# Landauer barrier of a half-prolate reverse domain: wall energy and depolarisation coefficient from saddle data

## Statement

A reverse domain in a ferroelectric capacitor stands on one electrode as half a prolate spheroid of base radius $r$ and length $l\gg r$ along the polar axis. The field of magnitude $E$ opposes the original polarisation of magnitude $P_s$. Relative to the unreversed layer, the energy is

$$U=-A r^2 l+B r l+\frac{C r^4}{l},\qquad A=\frac{4\pi P_sE}{3},\quad B=\frac{\pi^2 s}{2},$$

with wall energy $s$ per area and a constant depolarisation coefficient $C>0$. The saddle is

$$r^*=\frac{5}{6}\,\frac{B}{A},\qquad l^*=r^{*3/2}\sqrt{6}\,\sqrt{\frac{C}{B}},\qquad U^*=\frac{B r^*l^*}{3}\propto E^{-5/2}.$$

Conversely, a saddle radius $r_0$ and a barrier $U_0$ at the field $E_0$ fix both parameters:

$$s=\frac{16P_sE_0r_0}{5\pi},\qquad C=\frac{15\,U_0^2}{16\pi P_sE_0r_0^6}.$$

## Problem

The following values are made for this exercise and rounded as data are. A saddle search in an atomistic model of a ferroelectric layer, 200 nm thick, gives:

| $E$ (V/nm) | $r^*$ (nm) | $U^*$ (eV) |
|---|---|---|
| 0.040 | 5.2 | 610 |
| 0.050 | 4.3 | 360 |
| 0.060 | 3.5 | 228 |

The fields are set without error. Each radius has a relative standard error $\sigma_r$ of 2%, each barrier $\sigma_U$ of 3%. The same model gives $P_s$ = 0.70 C/m² with $\sigma_P$ of 3%. A hysteresis loop of the capacitor gives the coercive field $E_c$ = 0.045 V/nm with $\sigma_E$ of 2%. All errors are independent and include rounding.

Find $s$, $C$ and the barrier at $E_c$ for a temperature of 300 K.

## Answer

Let $E_0$ be the middle field of the table. The geometric means of $r_iE_i/E_0$ and $U_i(E_i/E_0)^{5/2}$ are $r_0$ = 4.22 nm and $U_0$ = 356 eV. Hence:

| Quantity | Value | Relative error |
|---|---|---|
| $s$ | 0.150 J/m² | 3.2% |
| $C$ | 30.7 eV/nm³ | 8.3% |
| $U^*(E_c)$ | 464 eV | 5.3% |

At $E_c$ the saddle has $r^*$ = 4.69 nm and $l^*$ = 64.0 nm, and $U^*/k_BT$ = 1.79 × 10⁴.

## Proof

**Energy.** To leading order in $r/l$, the half-spheroid has volume $2\pi r^2l/3$ and lateral area $\pi^2rl/2$. Reversal changes the field energy density by $-2P_sE$, which gives $A$; the lateral area times $s$ gives $B$. The depolarisation energy is proportional to the volume times the depolarisation factor. With the logarithm in that factor held constant, the factor varies as $r^2/l^2$, which gives $Cr^4/l$.

**Saddle.** For $0<r<B/A$, the inequality of arithmetic and geometric means gives

$$U=lr(B-Ar)+\frac{Cr^4}{l}\ \ge\ v(r)=2\sqrt{C r^5(B-Ar)},$$

with equality at $l^2=Cr^3/(B-Ar)$. Since

$$\frac{d}{dr}\left[r^5(B-Ar)\right]=r^4(5B-6rA),$$

the valley energy $v$ has its maximum at $r^*=\frac{5}{6}\,\frac{B}{A}$. There $B-Ar^*=B/6$, which yields the stated $l^*$ and $U^*$.

The point is a minimum in $l$ and a maximum along the valley, hence a saddle. Every path from $r<r^*$ to $r>r^*$ crosses $r=r^*$, where $U\ge U^*$, so $U^*$ is the barrier. Along the valley $l$ increases with $r$; because $l^*$ at $E_c$ is smaller than the layer thickness, the valley stays inside the layer up to the saddle.

**Scaling and inversion.** Since $A\propto E$, one has $r^*\propto E^{-1}$, $l^*\propto E^{-3/2}$ and $U^*\propto E^{-5/2}$. The three radii therefore estimate one $r_0$, and the three barriers one $U_0$. With equal relative errors, least squares in the logarithms gives the geometric means.

The barrier falls by a factor of 2.8 from the lowest to the highest field of the table. The plot shows this scaling law, $U^*=U_0(E_0/E)^{5/2}$, with $U_0$ = 356 eV held fixed at $E_0$ = 0.050 V/nm, together with the three barriers from the saddle search, which lie close to the curve. The vertical line marks the coercive field, where the curve gives $U^*(E_c)$ by interpolation between the first two data.

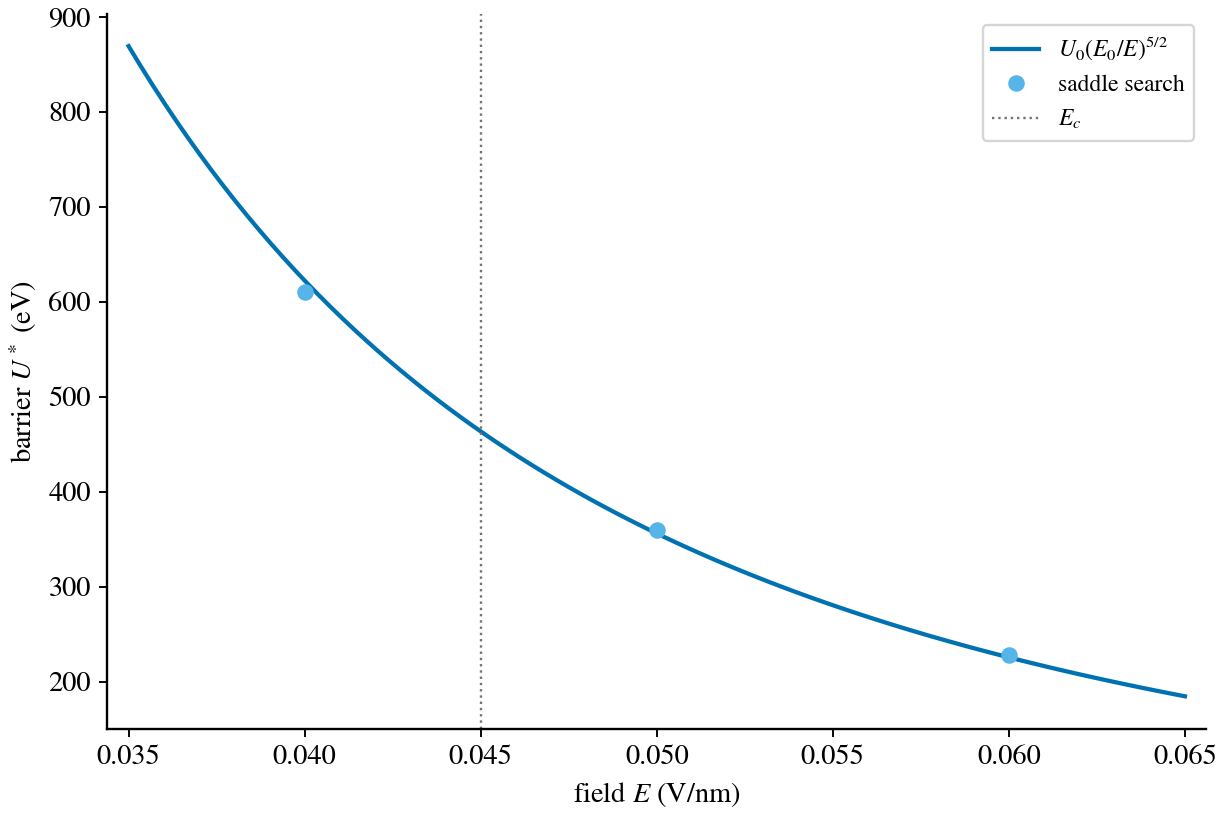

The radius equation gives $B=6r_0A/5=8\pi P_sE_0r_0/5$, hence $s$. Inserting $l_0=3U_0/(Br_0)$ into $C=Bl_0^2/(6r_0^3)$ gives $C=3U_0^2/(2Br_0^5)$, hence the stated form.

The squared logarithmic residuals, divided by their variances, sum to 2.1. This lies below the expectation 4 for six data and two fitted means.

**Errors.** To first order,

$$\delta\ln s=\delta\ln P_s+\delta\ln r_0,\qquad \delta\ln C=2\,\delta\ln U_0-\delta\ln P_s-6\,\delta\ln r_0.$$

Averaging three data divides each variance by 3, so

$$\sigma_s^2=\sigma_P^2+\frac{\sigma_r^2}{3},\qquad \sigma_C^2=\sigma_P^2+12\sigma_r^2+\frac{4\sigma_U^2}{3},\qquad \mathrm{cov}(\ln s,\ln C)=-\sigma_P^2-2\sigma_r^2.$$

The correlation coefficient is −0.64. It matters for the barrier. At fixed field $U^*\propto s^3C^{1/2}P_s^{-5/2}$, and inserting the two error equations leaves

$$3\,\delta\ln s+\tfrac12\,\delta\ln C-\tfrac52\,\delta\ln P_s=\delta\ln U_0.$$

The errors of $P_s$ and $r_0$ cancel, and the fixed-field barrier has a relative error of 1.7%. Treating $s$, $C$ and $P_s$ as independent would give 13%. At the coercive field, the reading of $E_c$ adds its own share:

$$\sigma_{U^*(E_c)}^2=\frac{\sigma_U^2}{3}+\frac{25}{4}\sigma_E^2.$$